Dear Anna,

Growing a methane site in water from nothing puts a singularity at the start of the linear path. The site's free energy stays finite while its slope diverges. Below are a derivation that misses this, the repair, and the free energy at stake.

THE MODEL

Methane is one site at the origin. It acts on one site per water molecule through

u(r) = λ^k c/r^n, with n = 12 and c = 4εσ^12.

This is the repulsive part of a Lennard-Jones potential; the attractive r^-6 part stays switched off during this stage. The coupling λ runs from 0 to 1, and k = 1 is linear coupling. U is the sum of u over all water molecules, ρ is their number density, and β = 1/(k_B T). A(λ) is the free energy relative to λ = 0, at fixed temperature and volume in a large homogeneous fluid. For λ > 0 its slope is dA/dλ = ⟨∂U/∂λ⟩, the quantity that thermodynamic integration integrates; at λ = 0 the slope is meant as the limit λ → 0.

For small λ the starting formula is

βA ≈ ρ ∫ [1 − exp(−βu)] d³r.   (1)

It is correct, and the mended derivation proves it.

WRONG ATTEMPT (its conclusion is false)

Take k = 1. Since u is proportional to λ, expand the Boltzmann factor to first order:

1 − exp(−βu) ≈ βλc/r^12.   (2)

The integral of (2) diverges at r = 0. To cure that, start it at the contact distance σ, on the grounds that water does not enter the core:

A ≈ λρ ∫ from σ to ∞ of 4πr² c/r^12 dr = λ · 4πρc/(9σ^9).   (3)

The slope at λ = 0 would then be the finite number 4πρc/(9σ^9), and an integration grid could include λ = 0 under linear coupling.

END OF WRONG ATTEMPT

THE SYMPTOM

Move the cutoff. Replacing σ by σ/2 as the lower limit in (3), with c unchanged, multiplies the answer by 2^9 = 512. The potential contains no such cutoff, so its free energy cannot depend on one. Removing the cutoff makes (3) infinite for every λ > 0, however weak the coupling.

THE FAULTY LINE

The fault is line (2). The expansion needs βu to be small, and smallness of λ does not ensure that at every r. Define the core radius

a = (βcλ^k)^(1/n).

Then βu = (a/r)^n, which exceeds 1 everywhere inside r = a. There the left side of (2) stays below 1 while the right side grows without bound. The cutoff hides this divergence and adds a false picture: at λ = 0 the site exerts no force, so water is found at uniform density right down to r = 0.

THE MENDED DERIVATION

Let the dimension be d, with n > d, and keep the Boltzmann factor whole. Write F(r) = 1 − exp(−βu), which lies between 0 and 1. With the average taken over pure water,

exp(−βA) = ⟨ product over i of [1 − F(r_i)] ⟩.

Read the F(r_i) as probabilities of independent events. The product is the probability that none occurs, and the Bonferroni inequalities bound it:

1 − Σ F_i ≤ product ≤ 1 − Σ F_i + Σ(i<j) F_i F_j.

The average of Σ F_i is x = ρ ∫ F d^d r. If the pair distribution function of pure water never exceeds g_max, the average of the pair sum is at most g_max x²/2. Hence

1 − x ≤ exp(−βA) ≤ 1 − x + g_max x²/2,   (4)

and βA = x + O(x²) as x → 0. For d = 3 this is formula (1).

To evaluate x, let v_d be the volume of the unit ball, so v_3 = 4π/3. Integrate by parts over r. The boundary terms vanish because F ≤ 1 near r = 0 and because F falls as r^-n with n > d at large r. This leaves

x = ρ v_d ∫ r^d (−dF/dr) dr.

Substitute t = (a/r)^n, so that F = 1 − e^(−t) and r^d = a^d t^(−d/n):

x = ρ v_d a^d ∫ from 0 to ∞ of t^(−d/n) e^(−t) dt = ρ v_d Γ(1 − d/n) a^d.

Therefore, as λ → 0,

A(λ) ≈ (ρ/β) v_d Γ(1 − d/n) (βc)^(d/n) λ^(kd/n).   (5)

One step remains, since an asymptotic formula cannot be differentiated without a reason. Put s = λ^k and U = sW. Then d²A/ds² = −β Var(W) ≤ 0, so dA/ds is monotone. The monotone density theorem then permits differentiation of the power law in s, and the chain rule gives

⟨∂U/∂λ⟩ ≈ (kd/n) (ρ/β) v_d Γ(1 − d/n) (βc)^(d/n) λ^(kd/n − 1).   (6)

There are three cases:

k < n/d: the slope diverges at λ = 0, but its area is finite.
k = n/d: the slope tends to a positive constant.
k > n/d: the slope tends to zero.

For r^-12 in three dimensions, linear coupling gives λ^(−3/4), and a finite slope requires k ≥ 4.

THE SIZE OF THE ERROR

Take T = 300 K and these assumed model parameters: ρ = 33 nm^-3, σ = 0.35 nm, ε = 10 meV and g_max = 3. Look at the first piece of the linear path, from λ = 0 to λ₁ = 10⁻⁸.

Core radius a at λ₁: 0.0782 nm
x at λ₁: 0.0810
A(λ₁) from the wrong formula (3): 7.90 × 10⁻⁷ meV
A(λ₁) from the mended formula (5): 2.09 meV
Bounds on A(λ₁) from (4): 1.91 to 2.18 meV

The mended value is 2.65 × 10⁶ times the wrong one. Formula (3) thus loses nearly all the free energy of this piece, because it leaves out the region inside σ.

Distance r from the site is varied in the figure, which shows both sides of (2) for k = 1 and λ = λ₁, with T = 300 K, σ = 0.35 nm and ε = 10 meV held fixed. Well outside the core radius a the two curves coincide, but inside it the full expression levels off at 1 while the first-order one keeps climbing. At the cutoff σ both have already fallen to 1.5 × 10⁻⁸, so the integral in (3) starts only after nearly all of the contribution has been passed.

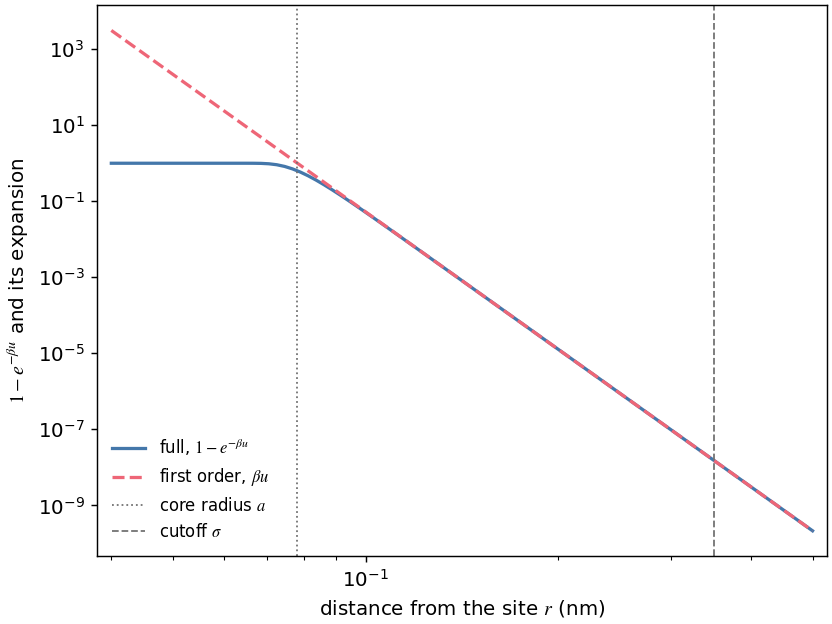

The slopes differ too, by a factor of 6.62 × 10⁵ at λ₁. The wrong attempt gives 79.0 meV at every small λ. Formula (6) gives 5.23 × 10⁷ meV at λ₁ and grows without limit as λ falls further. A trapezoid rule with a point at λ = 0 therefore has no finite value to use there.

The remedy is to choose k = 4. The slope at λ = 0 is then 209 meV in this model. Since A depends on λ and k through λ^k alone, the same physical state now sits at λ = λ₁^(1/4) = 0.0100. The constant slope times this width returns the same 2.09 meV. The free energy is unchanged; the new path spreads it over an interval where the integrand is finite.

Yours,
Martin